# Pitfall: diamond with fcc labels, and the cost in GaAs

The attempt below is **wrong**: it drops the phase of the fractional translation.

## Conventions

Take spinless plane waves at $\mathbf k=0$ on an fcc lattice of cube edge $a$, with atoms at $0$ and $\mathbf d=(a/4)(1,1,1)$. Write $(X,Y,Z)=2\pi\mathbf r/a$. The (200) shell holds the six vectors $\mathbf G$ of type $(2\pi/a)(2,0,0)$.

The operation $\{R|\mathbf t\}$ sends $\mathbf r$ to $R\mathbf r+\mathbf t$. In diamond ($O_h$), the 24 operations of $T_d$ have $\mathbf t=0$ and the other 24 have $\mathbf t=\mathbf d$. Zinc blende retains $T_d$. The even labels used are $\Gamma_1=A_{1g}$, $\Gamma_{12}=E_g$, $\Gamma_{25'}=T_{2g}$; the odd ones are $\Gamma_{2'}=A_{2u}$, $\Gamma_{12'}=E_u$, $\Gamma_{15}=T_{1u}$.

## The wrong attempt

1. "Each operation permutes the six waves, so its character $\chi$ counts the vectors with $R\mathbf G=\mathbf G$."
2. Five classes fix some vector:

| | $E$ | $3C_2$ | $6\sigma_d$ | $3\sigma_h$ | $6C_4$ |
|---|---|---|---|---|---|
| count | 6 | 2 | 2 | 4 | 2 |
| $\Gamma_1$ | 1 | 1 | 1 | 1 | 1 |
| $\Gamma_{12}$ | 2 | 2 | 0 | 2 | 0 |
| $\Gamma_{15}$ | 3 | −1 | 1 | 1 | 1 |

3. The reduction formula $n_\mu=\frac1{48}\sum_R\chi(R)\chi_\mu^*(R)$ gives the fcc labels $\Gamma_1+\Gamma_{12}+\Gamma_{15}$, **wrong for diamond**.

## The symptom

Inversion, $\mathbf r\to\mathbf d-\mathbf r$, sends $X\to\pi/2-X$, and likewise $Y$ and $Z$. Hence

$$\cos2X\to-\cos2X,\qquad \sin2X\to\sin2X.$$

The supposed $\Gamma_1$ state, $\cos2X+\cos2Y+\cos2Z$, is odd. The sine triplet, supposedly $\Gamma_{15}$, is even.

## The faulty line

Line 1 ignores $\mathbf t$. Functions transform as $\psi(\mathbf r)\to\psi(R^{-1}(\mathbf r-\mathbf t))$, so

$$e^{i\mathbf G\cdot\mathbf r}\to e^{-i(R\mathbf G)\cdot\mathbf t}\,e^{i(R\mathbf G)\cdot\mathbf r}.$$

## The mended derivation

The trace collects the phases of the fixed vectors:

$$\chi(\{R|\mathbf t\})=\sum_{R\mathbf G=\mathbf G}e^{-i\mathbf G\cdot\mathbf t}.$$

In this shell $\mathbf G\cdot\mathbf d=\pm\pi$, so the first table row becomes $(6,2,2,-4,-2)$. This is the count multiplied by the character of $\Gamma_{2'}$, which is $+1$ on $T_d$ and $-1$ elsewhere. Multiplying each wrong label by $\Gamma_{2'}$ gives

$$\boxed{\Gamma_{2'}+\Gamma_{12'}+\Gamma_{25'}}$$

All six parities are reversed.

## Size of the error in GaAs

On $T_d$ the two characters coincide and reduce to $A_1+E+T_2$, so the degeneracies survive the slip. The error enters through selection rules inherited from diamond.

With $c_X=\cos X$, $s_X=\sin X$ and so on, take the model potential

$$V=4V_S(c_Xc_Yc_Z+s_Xs_Ys_Z)+4V_A(c_Xc_Yc_Z-s_Xs_Ys_Z).$$

Its first term is even under inversion, its second odd. Restrict the basis to the 14 waves of the (111) and (200) shells, with kinetic energies $3E_0$ and $4E_0$, where $E_0=\hbar^2(2\pi/a)^2/2m_e$.

The (111) character is 8, 2, 4 on $E$, $C_3$, $\sigma_d$ and zero elsewhere, giving $2A_1+2T_2$. The three $z$-like $T_2$ functions, normalised to unit mean square, are

$$f_\pm=2(c_Xc_Ys_Z\pm s_Xs_Yc_Z),\qquad u=\sqrt2\sin2Z,$$

with $f_+$ and $u$ even and $f_-$ odd. Cell averages give, in the order $f_+,f_-,u$,

$$H=\begin{pmatrix}3E_0&0&\sqrt2V_S\\0&3E_0&\sqrt2V_A\\\sqrt2V_S&\sqrt2V_A&4E_0\end{pmatrix}.$$

Labelling $u$ odd forbids both couplings, and discarding them leaves the lowest $T_2$ level at $3E_0$. In fact the normalised combination proportional to $V_Sf_++V_Af_-$ couples to $u$ with strength $\sqrt{2(V_S^2+V_A^2)}$, which lowers the level by

$$\Delta=\sqrt{E_0^2/4+2(V_S^2+V_A^2)}-E_0/2.$$

Assume $a=$ 0.56 nm, $V_S=$ −3 eV and $V_A=$ 1 eV for this model of GaAs. Then $E_0=$ 4.80 eV, and the slip puts the model's lowest $T_2$ level **2.68 eV too high**.

The lowest and highest $T_2$ levels move apart as $|V_S|$ grows, whereas discarding the couplings leaves them flat at $3E_0$ and $4E_0$. The curves are the eigenvalues $3E_0-\Delta$ and $4E_0+\Delta$ of $H$ against $V_S$, at fixed $a=$ 0.56 nm and $V_A=$ 1 eV; the third eigenvalue belongs to the combination that does not couple to $u$ and stays at $3E_0$. Even at $V_S=0$, the coupling through $V_A$ leaves an error of 0.39 eV.

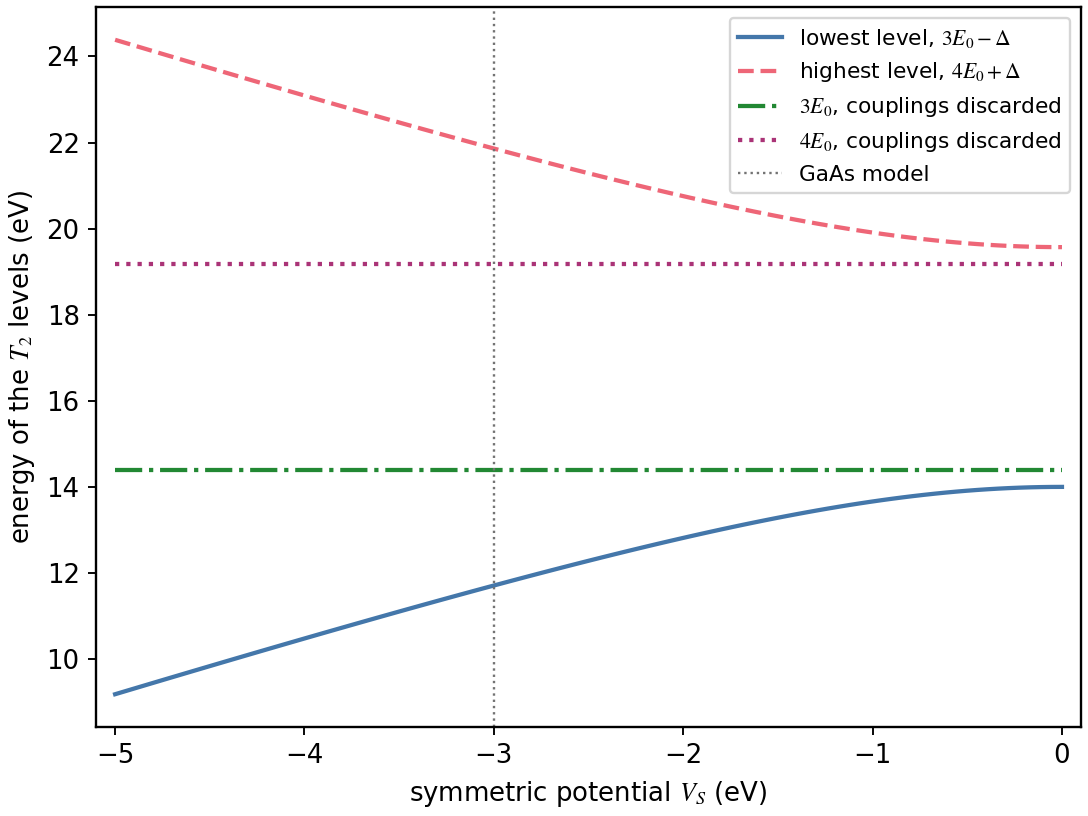

